# Logarithmic domain growth and ageing in random fields

**Claim.** In a two-state ferroelectric with weak quenched random fields, a wall of curvature radius $R$ meets barriers proportional to $R$. Activated motion then gives $R\propto\ln(t/\tau_0)$, and the permittivity carried by the walls ages as $1/\ln(t/\tau_0)$. Near the transition, barriers growing as $\xi^\theta$ give $\ln(\tau/\tau_0)\propto|T-T_c|^{-\theta\nu}$.

## 1. Premises and conventions

The sign $\sim$ means that the ratio of the two sides tends to 1 in the stated limit.

1. **States.** Space is three-dimensional and divided into cubic cells of edge $a$. Each cell has polarisation $+P$ or $-P$ along one axis. The temperature $T$ is constant and, up to section 7, lies inside the ordered phase.
2. **Walls.** A wall has isotropic energy per area $\sigma=J/a^2$, so $J$ is the wall energy per cell face. Long-range depolarising and elastic energies are left out.
3. **Disorder.** Reversing cell $i$ changes the energy by a quenched random amount. These amounts are independent from cell to cell, with mean zero and standard deviation $h$.
4. **Typical wells.** Where a wall can choose among many positions, the random-field energy it gains is set equal to the standard deviation for the swept volume. Adjacent wells of a segment lie one well displacement apart. Their energy difference and the barrier between them are both set equal to the well depth $U$.
5. **Persistence.** A hop of a segment is kept if the curvature energy it releases is at least $U$. Otherwise it is undone.
6. **Activation.** A barrier $B$ is crossed in a time $\tau_0\exp(B/k_BT)$, and the segments of a wall hop in parallel.
7. **One length.** At time $t$ the domain pattern has a single length $R(t)$, the initial radius of the spherical domains that are just vanishing.

Premises 4 and 5 fix the numerical prefactors below. Other choices of order one would change these prefactors but not the powers of $h$, $J$ and $R$.

## 2. Well depth of a wall segment

Take a flat wall and displace a disc of radius $L$ by the cap

$$u(r)=w\left(1-\frac{r^2}{L^2}\right),\qquad 0\le r\le L .$$

**Wall energy.** For small slope, $\sqrt{1+u'^2}\approx 1+u'^2/2$. The added energy is

$$E_{\rm wall}=\frac{\sigma}{2}\int_0^L\left(\frac{2wr}{L^2}\right)^2 2\pi r\,dr=\pi\sigma w^2. \tag{1}$$

**Swept volume.**

$$V=\int_0^L u\,2\pi r\,dr=\frac{\pi}{2}L^2w. \tag{2}$$

**Random-field energy.** The volume holds $V/a^3$ cells. Variances of independent terms add, so the standard deviation is $h\sqrt{V/a^3}$. By premise 4, the favourable energy of the segment is

$$F(w)=\pi\sigma w^2-h\sqrt{\frac{\pi L^2w}{2a^3}}. \tag{3}$$

**Minimum.** The first term of (3) varies as $w^2$ and the second as $w^{1/2}$. Multiplying $F'(w)=0$ by $w$ gives

$$2E_{\rm wall}=\tfrac12E_{\rm field},\qquad\text{so}\qquad E_{\rm field}=4E_{\rm wall},$$

where $E_{\rm field}$ is the magnitude of the second term. Squaring this relation and inserting $\sigma=J/a^2$ yields

$$w^3=\frac{h^2aL^2}{32\pi J^2}. \tag{4}$$

Hence $w\propto L^{2/3}$. The depth of the well is

$$U(L)=E_{\rm field}-E_{\rm wall}=3\pi\sigma w^2\propto L^{4/3}. \tag{5}$$

Longer segments sit in deeper wells.

## 3. Barrier of a curved wall

**Driving pressure.** Shrinking a sphere of radius $R$ releases, per volume swept,

$$\frac{d(4\pi R^2\sigma)}{d(4\pi R^3/3)}=\frac{2\sigma}{R}.$$

For $L\ll R$ the results of section 2 apply to a segment of the sphere. An inward hop by $w$ releases

$$G=\frac{2\sigma}{R}V=\frac{\pi\sigma L^2w}{R}.$$

**Which hops persist.** Compare $U$ with $G$:

$$\frac{U}{G}=\frac{3wR}{L^2}\propto L^{-4/3}.$$

The ratio falls as $L$ grows. Short segments have $U>G$, and their hops are undone. Hops persist from the length $L_*$ upwards, where $U=G$:

$$L_*^2=3w_*R. \tag{6}$$

Since $U$ increases with $L$, the lowest barrier among the persistent hops is $B=U(L_*)$.

**Elimination of $L_*$.** Put (6) into (4) and divide by $w_*$:

$$w_*^2=\frac{3h^2aR}{32\pi J^2},\qquad w_*=\beta\sqrt{aR},\qquad \beta=\sqrt{\frac{3}{32\pi}}\,\frac hJ. \tag{7}$$

Then (5) gives

$$\boxed{B(R)=\frac{3\pi J}{a^2}\,w_*^2=\frac{9}{32}\,\frac{h^2R}{Ja}} \tag{8}$$

The barrier is linear in the radius of curvature.

**Consistency.** From (6) and (7), $L_*\propto R^{3/4}$. Thus $L_*/R\propto R^{-1/4}$, and the slope $w_*/L_*=L_*/(3R)$ falls in the same way. Both small-parameter conditions are met better as $R$ grows. The continuum description also needs $w_*\ge a$, which by (8) is the same as $B\ge3\pi J$.

## 4. From barriers to growth

Define the length over which the barrier rises by $k_BT$:

$$\lambda=\frac{k_BT\,R}{B(R)}=\frac{32}{9}\,\frac{Jk_BT}{h^2}\,a. \tag{9}$$

By premise 6, the wall advances by $w_*$ in each time $\tau_0e^{R/\lambda}$:

$$-\frac{dR}{dt}=\frac{\beta\sqrt{aR}}{\tau_0}\,e^{-R/\lambda}.$$

A domain of initial radius $R$ vanishes after

$$t(R)=\frac{\tau_0}{\beta}\int_0^R\frac{e^{R'/\lambda}}{\sqrt{aR'}}\,dR'.$$

Substitute $R'=\lambda s^2$, with $dR'=2\lambda s\,ds$:

$$\frac{t}{\tau_0}=K\int_0^{\sqrt{R/\lambda}}e^{s^2}ds,\qquad K=\frac2\beta\sqrt{\frac{\lambda}{a}}. \tag{10}$$

This time increases with $R$. At time $t$ all domains with initial radius below $R(t)$ have therefore gone, as premise 7 requires.

**Lower limit.** The speed law is extended to $R'=0$, although it was derived for $w_*\ge a$. Another fixed lower limit changes $t$ by a constant. The integral diverges as $R\to\infty$, so this constant does not affect the leading law.

**Large $R$.** Let $Y=\sqrt{R/\lambda}$. Compare the integral with $e^{Y^2}/(2Y)$. Both diverge, and the ratio of their derivatives is

$$\frac{e^{Y^2}}{e^{Y^2}\left[1-1/(2Y^2)\right]}\longrightarrow1 .$$

By l'Hôpital's rule the integral is $\sim e^{Y^2}/(2Y)$. With $x=R/\lambda$,

$$\ln\frac{t}{\tau_0}=x-\tfrac12\ln x+\ln\frac K2+o(1). \tag{11}$$

Divide by $x$. The terms after the first vanish as $x\to\infty$, so

$$\boxed{R(t)\sim\lambda\ln\frac{t}{\tau_0}=\frac{32}{9}\,a\,\frac{Jk_BT}{h^2}\ln\frac{t}{\tau_0}} \tag{12}$$

Stronger random fields slow the growth through $h^{-2}$.

## 5. Permittivity carried by the walls

Two further premises are needed.

- For small displacements $u$ about its well, a wall has restoring energy $\kappa u^2/2$ per area. The stiffness $\kappa$ does not depend on age.
- The pattern keeps its shape as it grows, so the wall area per volume is $g/R$ with a constant $g$.

Apply a small static field $E$ along $+P$. Reversing a volume from $-P$ to $+P$ changes the energy by $-2PE$ per volume. The energy per wall area is

$$\tfrac12\kappa u^2-2PEu,$$

and its minimum lies at $u=2PE/\kappa$. The mean polarisation rises by $2Pu$ times the wall area per volume. Division by $\varepsilon_0E$ gives the wall part of the relative permittivity:

$$\chi_w=\frac{4P^2}{\varepsilon_0\kappa}\,\frac gR. \tag{13}$$

Insert (12):

$$\boxed{\chi_w(t)\sim\frac{4P^2g}{\varepsilon_0\kappa\lambda}\,\frac{1}{\ln(t/\tau_0)}} \tag{14}$$

If the remaining permittivity $\varepsilon_b$ does not age, the total is $\varepsilon(t)=\varepsilon_b+\chi_w(t)$.

## 6. Ratio of the wall permittivities at two ages

For two ages at the same temperature, (13) gives

$$\frac{\chi_w(t_2)}{\chi_w(t_1)}=\frac{R(t_1)}{R(t_2)}. \tag{15}$$

In the leading law (12) the length $\lambda$ cancels:

$$\frac{\chi_w(t_2)}{\chi_w(t_1)}\approx\frac{\ln(t_1/\tau_0)}{\ln(t_2/\tau_0)}. \tag{16}$$

Differentiating the leading form (14) gives the relative ageing rate

$$\frac{d\ln\chi_w}{d\ln t}=-\frac{1}{\ln(t/\tau_0)}.$$

Its magnitude falls with age.

## 7. Slowing down near the transition

Equation (8) describes walls inside the ordered phase. Near a continuous transition at $T_c$, a separate scaling premise replaces it. Let $\epsilon=|T-T_c|/T_c$.

- The correlation length is $\xi=\xi_0\epsilon^{-\nu}$, with $\nu>0$.
- Relaxation on the scale $\xi$ crosses a barrier $B_\xi=b(\xi/a)^\theta$, with $\theta>0$ and $b$ constant. Here $\theta$ denotes the barrier exponent.

Activation gives

$$\ln\frac{\tau}{\tau_0}=\frac{b}{k_BT}\left(\frac{\xi_0}{a}\right)^\theta\epsilon^{-\theta\nu}.$$

As $T\to T_c$ the factor $1/T$ tends to $1/T_c$. Hence

$$\boxed{\ln\frac{\tau}{\tau_0}\sim A\,\epsilon^{-\theta\nu},\qquad A=\frac{b}{k_BT_c}\left(\frac{\xi_0}{a}\right)^\theta} \tag{17}$$

The logarithm of the relaxation time, not the time itself, follows a power law.

**Consequence.** Setting $\tau=t$ in the leading form gives the distance from $T_c$ at which relaxation takes the waiting time:

$$\epsilon_f(t)=\left[\frac{A}{\ln(t/\tau_0)}\right]^{1/(\theta\nu)}. \tag{18}$$

For $\epsilon<\epsilon_f$ the relaxation time exceeds $t$. The interval shrinks as a power of $\ln t$. Equation (18) holds when $\epsilon_f\ll1$.

## 8. Illustration: isothermal ageing of a niobate model

Represent $\mathrm{Ca}_{0.28}\mathrm{Ba}_{0.72}\mathrm{Nb_2O_6}$ by the two-state model above. The sample is held at 300 K, and its permittivity is compared at the ages $t_1=$ 100 s and $t_2=$ 10⁵ s.

The parameters are assumed: $J=$ 40 meV, $h=$ 20 meV, $a=$ 0.5 nm and $\tau_0=$ 10⁻¹² s. The results are therefore those of the model, not measured properties of the niobate.

**Scales.** The thermal energy is $k_BT=$ 25.9 meV. Equation (9) gives $\lambda=$ 4.60 nm, and (10) gives $K=$ 70.2.

**Growth.** Solve (10) numerically for $x=R/\lambda$ at each age, then use (6) to (8).

| Quantity | at $t_1$ | at $t_2$ |
|---|---|---|
| $\ln(t/\tau_0)$ | 32.2 | 39.1 |
| $x$ from (10) | 30.4 | 37.4 |
| $R=\lambda x$ (nm) | 140 | 172 |
| $R$ from the leading law (12) (nm) | 148 | 180 |
| $B$ (eV) | 0.785 | 0.966 |
| $w_*$ (nm) | 0.722 | 0.801 |
| $L_*$ (nm) | 17.4 | 20.3 |

**Check of the premises.** At both ages $a<w_*<L_*<R$. At $t_1$ the ratio $L_*/R$ is 0.125 and the slope $w_*/L_*$ is 0.0415. Radii with $w_*<a$, where the speed law was extended, contribute a fraction 2.1 × 10⁻⁷ of the time $t_1$.

The domain radius $R$ is plotted against the age $t$, from (10) and from the leading law (12), with $T=$ 300 K, $J=$ 40 meV, $h=$ 20 meV, $a=$ 0.5 nm and $\tau_0=$ 10⁻¹² s held fixed. On the logarithmic time axis the leading law is a straight line, and the full result runs slightly below it and almost parallel.

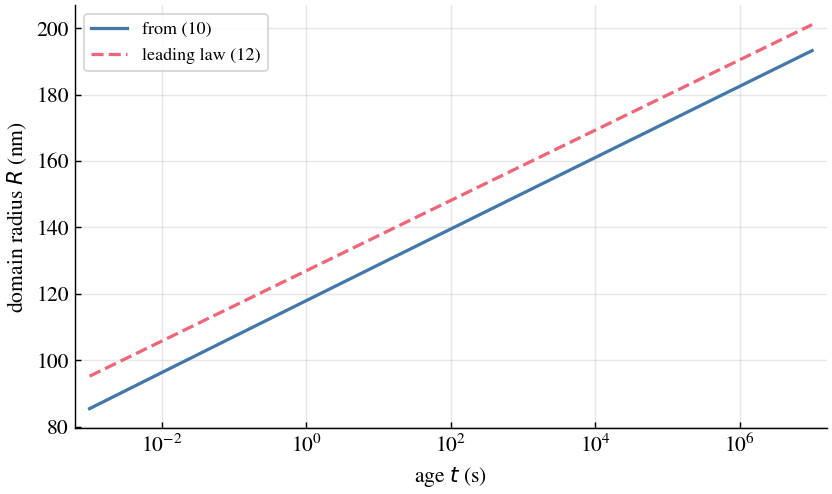

**Ageing.** With the radii from (10), equation (15) gives

$\chi_w(t_2)/\chi_w(t_1)=$ 0.812.

The wall part of the permittivity falls by 18.8 percent between the two ages. The leading ratio (16) is 0.824, a slightly smaller fall. While the age grows by a factor of 1000, the domain radius grows by a factor of 1.23.